# Inferring the composition spread of a random copolymer melt

## 1. The data and the unknowns

A melt consists of A–B copolymer chains with $N$ segments each. The chains differ in their fraction $x$ of A segments, and the task is to infer the distribution of $x$. At each prompt marked **Predict**, write down an answer before reading on.

The uniform melt is called the *parent*. On cooling it reaches the *cloud point*, where it first coexists with an infinitesimal amount of a second phase, the *shadow*. In a large region containing $n$ chains, the mean A fraction deviates from the parent value $\bar x$ by an amount $\Delta$. The fluctuation strength $S=n\langle\Delta^2\rangle$ serves as the normalised zero-angle scattering intensity.

The following readings are made for the exercise and rounded as data are. Their errors are independent standard deviations, and the temperatures $T_1$ and $T_2$ count as free of error.

| Reading | Value | Error |
|---|---|---|
| $S_1$, at $T_1$ = 460 K | 0.0929 | 0.5% |
| $S_2$, at $T_2$ = 540 K | 0.0542 | 0.5% |
| Cloud temperature $T_{\rm cl}$ | 446.0 K | 0.5 K |
| Mean A fraction of the parent, $\bar x$ | 0.289 | 0.002 |
| Mean A fraction of the shadow, $m_{\rm sh}$ | 0.610 | 0.002 |

The model rests on three premises.

- The melt is incompressible, its phases are spatially uniform, and it has the mean-field Flory–Huggins free energy.
- The interaction parameter obeys $N\chi=\Theta/T$, with a positive constant $\Theta$.
- Each chain consists of $M$ blocks of equal length. Independently of the others, a block is A-rich with probability $q$ and A-poor otherwise. The A fractions of the two kinds are $x_0+b$ and $x_0$, with $b>0$.

The five unknowns are $\Theta$, $M$, $q$, $b$ and $x_0$. Since even the number of species, $M+1$, is unknown, we first need phase conditions whose size does not depend on it.

## 2. A free energy of K variables

Let species $s$ have number density $\rho(s)$, and let integrals over $s$ stand for sums when the species are discrete. In units of $k_BT$, take the free energy density

$$f[\rho]=\int\rho\left[\ln\frac{\rho}{\rho^0}-1\right]ds+f_{\rm ex}(m_1,\dots,m_K),\qquad m_i=\int w_i(s)\,\rho(s)\,ds. \tag{1}$$

The excess part $f_{\rm ex}$ is a smooth function of $K$ moment densities, whose weights $w_i$ are linearly independent. Placing the parent density $\rho^0(s)$ in the logarithm adds a term linear in $\rho$. This shifts each chemical potential equally in all phases, so coexistence and stability are unaffected.

**Predict.** Which distribution has the lowest $f$ at given moments?

At given moments $f_{\rm ex}$ is fixed, so we maximise the entropy, which is minus the first term. With Lagrange multipliers $\lambda_i$ the solution and its free energy are

$$\rho_\lambda=\rho^0\exp\sum_i\lambda_iw_i,\qquad f_{\rm m}=\sum_i\lambda_im_i-\int\rho_\lambda\,ds+f_{\rm ex}. \tag{2}$$

With the $\lambda_i$ expressed through the $m_i$, this is the *moment free energy*. The parent is the member of the family with all $\lambda_i=0$. For any $\rho$ with the same moments as $\rho_\lambda$, subtraction gives

$$f[\rho]-f_{\rm m}=R,\qquad R=\int\left[\rho\ln\frac{\rho}{\rho_\lambda}-\rho+\rho_\lambda\right]ds\ge0.$$

The inequality holds because $y\ln y-y+1$ is positive for $y\ne1$ and zero at $y=1$.

**Predict.** Does discarding all distributions outside the family move the cloud point?

Let $D[\rho]$ be the height of $f$ above its tangent plane at the parent. The parent is stable while $D\ge0$. The slopes of that plane are the parent's chemical potentials,

$$\mu^0(s)=\sum_iw_i(s)\left.\frac{\partial f_{\rm ex}}{\partial m_i}\right|_{\rm parent},$$

so the plane depends on $\rho$ through the moments alone. Hence

$$D[\rho]=D_{\rm m}(m_1,\dots,m_K)+R, \tag{3}$$

where $D_{\rm m}$ is the height of $f_{\rm m}$ above its own tangent plane. Three consequences follow.

1. **Cloud point.** Here $D$, still non-negative, acquires a second zero. By (3) this requires $R=0$ and $D_{\rm m}=0$. The shadow therefore lies in the family, and $D_{\rm m}$ locates it.
2. **Spinodal.** Here the quadratic part of $D$ ceases to be positive definite. To second order $R=\tfrac12\int(\rho-\rho_\lambda)^2/\rho^0\,ds$, which is positive for departures from the family. Thus $D$ and $D_{\rm m}$ lose their curvature together, in a direction tangent to the family.
3. **Critical point.** Here the cubic term along that direction vanishes too. After a straight step $\eta$ along it, $\rho-\rho_\lambda$ is of order $\eta^2$ and $R$ is of order $\eta^4$. The cubic terms of $D$ and $D_{\rm m}$ therefore agree.

For a free energy of the form (1), the moment free energy thus gives all three exactly.

To find its curvature, note that $\partial m_i/\partial\lambda_j=C_{ij}=\int w_iw_j\rho_\lambda\,ds$. Differentiating (2) gives $\partial f_{\rm m}/\partial m_i=\lambda_i+\partial f_{\rm ex}/\partial m_i$. The spinodal condition, evaluated at the parent, is then

$$\det\left[(C^{-1})_{ij}+\frac{\partial^2f_{\rm ex}}{\partial m_i\,\partial m_j}\right]=0. \tag{4}$$

**Predict.** Try (4) with $K=1$, on homopolymers of various lengths $r$ in a solvent. Which average length enters?

With densities counted per lattice site and $w=r$, the moment is the polymer volume fraction $\phi$. Then $C=\int r^2\rho\,dr=r_w\phi$, where $r_w$ is the weight-average length. The Flory–Huggins excess $f_{\rm ex}=(1-\phi)\ln(1-\phi)+\chi\phi(1-\phi)$ gives

$$\frac1{r_w\phi}+\frac1{1-\phi}=2\chi.$$

## 3. The copolymer melt

For the melt, count chains per $N$ lattice sites, so that $\rho(x)$ is a normalised distribution and $f$ is the free energy per chain. The weights are $1$ and $x$. Incompressibility fixes the first moment at 1, leaving the mean A fraction $m=\bar x+\Delta$ as the variable, with $f_{\rm ex}=N\chi\,m(1-m)$.

Define the cumulant generating function of the parent,

$$g(\lambda)=\ln\int\rho^0(x)\,e^{\lambda(x-\bar x)}dx.$$

The normalised family is $\rho_\lambda=\rho^0e^{\lambda(x-\bar x)-g}$, and

$$\Delta=g'(\lambda),\qquad D_{\rm m}=\lambda\Delta-g(\lambda)-N\chi\Delta^2. \tag{5}$$

**Predict.** Which properties of the parent fix the spinodal and the critical point?

Differentiate with respect to $\Delta$, using $d\lambda/d\Delta=1/g''$:

$$D_{\rm m}'=\lambda-2N\chi\Delta,\qquad D_{\rm m}''=\frac1{g''}-2N\chi,\qquad D_{\rm m}'''=-\frac{g'''}{(g'')^3}.$$

At the parent, $g''$ is the variance $\sigma^2$ and $g'''$ is the third cumulant $\kappa_3$. The spinodal lies at $2N\chi\sigma^2=1$, that is, at $T_{\rm s}=2\Theta\sigma^2$. It is a critical point if $\kappa_3=0$. The cloud point requires $D_{\rm m}=D_{\rm m}'=0$ with $\Delta\ne0$, or

$$\lambda=2N\chi\Delta,\qquad g(\lambda)=\tfrac12\lambda\Delta.$$

In the stable melt, a fluctuation of a region of $n$ chains has probability proportional to $e^{-nD_{\rm m}}$. For large $n$ this is a Gaussian with $\langle\Delta^2\rangle=1/(nD_{\rm m}'')$, so

$$S=\frac{\sigma^2}{1-T_{\rm s}/T}. \tag{6}$$

Both $T_1$ and $T_2$ lie above $T_{\rm cl}$, so (6) applies to both readings.

## 4. The block model

A chain with $k$ A-rich blocks has $x=x_0+bk/M$, and $k$ is binomially distributed. Therefore $\bar x=x_0+qb$ and

$$g=M\ln\left(1-q+qe^{\lambda b/M}\right)-\lambda qb,$$

$$\sigma^2=\frac{b^2q(1-q)}{M},\qquad\kappa_3=\frac{b^3q(1-q)(1-2q)}{M^2}.$$

**Predict.** What does the factor $e^{\lambda x}$ do to a binomial distribution?

It produces another binomial, whose block probability $p$ satisfies $p/(1-p)=e^{\lambda b/M}q/(1-q)$. Then $\Delta=b(p-q)$, and (5) becomes

$$\frac{D_{\rm m}}M=p\ln\frac pq+(1-p)\ln\frac{1-p}{1-q}-X(p-q)^2,\qquad X=\frac{\Theta b^2}{MT}.$$

Up to terms linear in $p$, this is $p\ln p+(1-p)\ln(1-p)+Xp(1-p)$, which is symmetric about $p=1/2$. For $X>2$ that function has two minima of equal height, located by $\ln[(1-p)/p]=X(1-2p)$. They move outward as $X$ grows. For $q\ne1/2$ the cloud point is reached when one of them arrives at $p=q$, and the shadow is the other, at $p=1-q$.

With $u=\ln[(1-q)/q]$, the cloud point and the spinodal lie at

$$X_{\rm cl}=\frac{u}{1-2q},\qquad X_{\rm s}=\frac1{2q(1-q)}.$$

Now use $1-2q=\tanh(u/2)$ and $4q(1-q)=1/\cosh^2(u/2)$. Since $T$ is proportional to $1/X$,

$$\frac{T_{\rm cl}}{T_{\rm s}}=\frac{\sinh u}{u},\qquad\Delta_{\rm sh}=m_{\rm sh}-\bar x=b\tanh\frac u2. \tag{7}$$

**Predict.** Could $T_{\rm s}$, $T_{\rm cl}$, $\bar x$ and $m_{\rm sh}$ together determine $M$?

They could not. These four quantities contain $M$ and $\Theta$ through the ratio $\Theta/M$ alone, so doubling both changes none of them. The absolute size of $S$ separates the two parameters, because it supplies $\sigma^2$.

## 5. The inversion

**Step 1.** Write (6) at both temperatures and solve:

$$T_{\rm s}=\frac{S_1-S_2}{S_1/T_1-S_2/T_2},\qquad\sigma^2=S_1\left(1-\frac{T_{\rm s}}{T_1}\right),\qquad\Theta=\frac{T_{\rm s}}{2\sigma^2}.$$

This gives $T_{\rm s}$ = 381.0 K and $\sigma^2$ = 0.0160, a composition spread of $\sigma$ = 0.126. This step makes no use of the block model.

**Step 2.** The temperature ratio is $T_{\rm cl}/T_{\rm s}$ = 1.171.

**Predict.** Does this ratio fix $q$ uniquely?

The series $\sinh u/u=1+u^2/6+\dots$ is even and has positive coefficients, so a ratio above 1 fixes $|u|$ and leaves the choice between $q$ and $1-q$. The shadow decides. It is richer in A than the parent, with $\Delta_{\rm sh}$ = 0.321, so $u$ is positive by (7). The root is $u$ = 0.988.

**Step 3.** The remaining parameters follow from (7), the variance, and the sum $\bar x+m_{\rm sh}=2x_0+b$:

$$q=\frac1{1+e^u},\qquad b=\frac{\Delta_{\rm sh}}{\tanh(u/2)},\qquad x_0=\frac{\bar x+m_{\rm sh}-b}2,\qquad M=\frac{\Delta_{\rm sh}^2}{4\sigma^2\sinh^2(u/2)}. \tag{8}$$

Treated as a continuous parameter, $M$ comes out as 6.10. The model demands an integer, and testing that demand requires the error of $M$.

## 6. How the errors carry through

We work to first order in the errors and write $\epsilon_i=\delta S_i/S_i$. Logarithmic differentiation of (6) gives $\epsilon_i=\delta\ln\sigma^2+\delta T_{\rm s}/(T_i-T_{\rm s})$. Solving this pair of equations,

$$\delta\ln T_{\rm s}=c\,(\epsilon_1-\epsilon_2),\qquad\delta\ln\sigma^2=h\,\epsilon_2-(h-1)\,\epsilon_1,$$

$$c=\frac{(T_1-T_{\rm s})(T_2-T_{\rm s})}{T_{\rm s}(T_2-T_1)},\qquad h=\frac{T_2-T_{\rm s}}{T_2-T_1}.$$

Here $c$ = 0.412 and $h$ = 1.99. The error of $\Theta$ follows from $\delta\ln\Theta=\delta\ln T_{\rm s}-\delta\ln\sigma^2$. Differentiating (7) and (8) gives

$$\delta u=\frac{\delta\ln T_{\rm cl}-\delta\ln T_{\rm s}}{\coth u-1/u},\qquad\delta q=-q(1-q)\,\delta u,$$

$$\delta\ln b=\frac{\delta\Delta_{\rm sh}}{\Delta_{\rm sh}}-\frac{\delta u}{\sinh u},\qquad\delta x_0=\frac{\delta\bar x+\delta m_{\rm sh}-\delta b}{2},$$

$$\delta\ln M=\frac{2\,\delta\Delta_{\rm sh}}{\Delta_{\rm sh}}-\coth\frac u2\;\delta u-\delta\ln\sigma^2.$$

**Predict.** May the three terms of $\delta\ln M$ be added in quadrature?

They may not, because $u$ and $\sigma^2$ both contain $\epsilon_1$ and $\epsilon_2$. First collect the coefficient of each independent reading. With $G=\coth(u/2)/(\coth u-1/u)$, here equal to 7.06,

$$\delta\ln M=(Gc+h-1)\,\epsilon_1-(Gc+h)\,\epsilon_2-G\,\delta\ln T_{\rm cl}+\frac{2(\delta m_{\rm sh}-\delta\bar x)}{\Delta_{\rm sh}}. \tag{9}$$

Raising each reading by one standard deviation shifts $M$ as follows.

| Reading | Shift of $M$ |
|---|---|
| $S_1$ | 0.119 |
| $S_2$ | -0.150 |
| $T_{\rm cl}$ | -0.048 |
| $\bar x$ | -0.076 |
| $m_{\rm sh}$ | 0.076 |

The largest contribution comes from $S_2$. These five shifts are independent and add in quadrature to 0.22. Ignoring the correlation between $u$ and $\sigma^2$ would give the smaller value 0.19. Collecting terms in the same way for the other quantities yields the solution.

| Quantity | Inferred value | Standard deviation |
|---|---|---|
| $T_{\rm s}$ in K | 381.0 | 1.1 |
| $\sigma^2$ | 0.0160 | 2 × 10⁻⁴ |
| $\Theta$ in K | 1.19 × 10⁴ | 200 |
| $q$ | 0.271 | 0.002 |
| $b$ | 0.702 | 0.009 |
| $x_0$ | 0.099 | 0.005 |
| $M$ | 6.10 | 0.22 |

The integer 6 lies within one standard deviation of $M$, and both neighbouring integers lie more than three away. The two block compositions, 0.10 and 0.80, lie between 0 and 1. The data thus meet two requirements of the model that the inversion did not impose.

**Predict.** Would a melt closer to its critical point reveal $M$ more sharply?

The critical melt has $\kappa_3=0$, so $q=1/2$ and $u=0$. As $u\to0$, the cloud point merges with the spinodal according to $T_{\rm cl}/T_{\rm s}-1\approx u^2/6$, and $G\approx6/u^2$ diverges. For a melt with $q$ = 0.45, the factor $G$ is 150. By (9), the same relative error in $T_{\rm cl}$ would then contribute 17% to the error of $M$, against 0.79% here. The cloud temperature measures the block number through the gap that the skewness of the parent opens between cloud point and spinodal, and that gap closes at the critical point.

The plot compares the full ratio $T_{\rm cl}/T_{\rm s}=\sinh u/u$ with its near-critical form $1+u^2/6$, both of which depend on $q$ alone. The measured ratio, 1.171, meets the full curve on its flanks, at the inferred $q$ = 0.271 and at the mirror value 0.729 that the shadow excludes. Near $q=1/2$ both curves flatten to a minimum of 1, so there a small error in the ratio makes a large error in $q$, and hence in $M$.

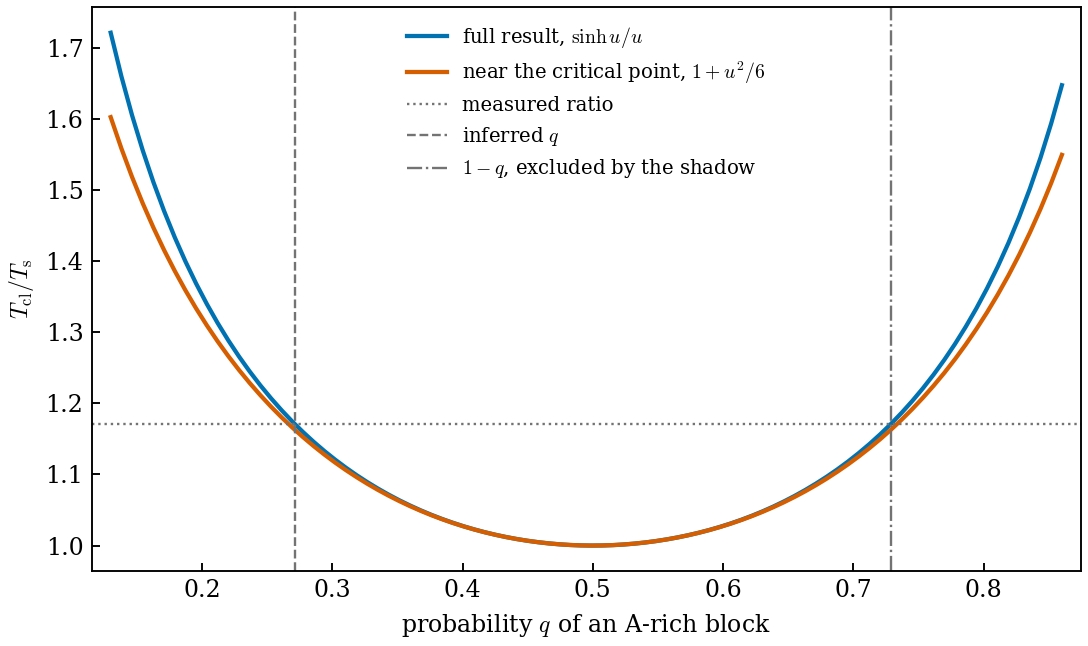

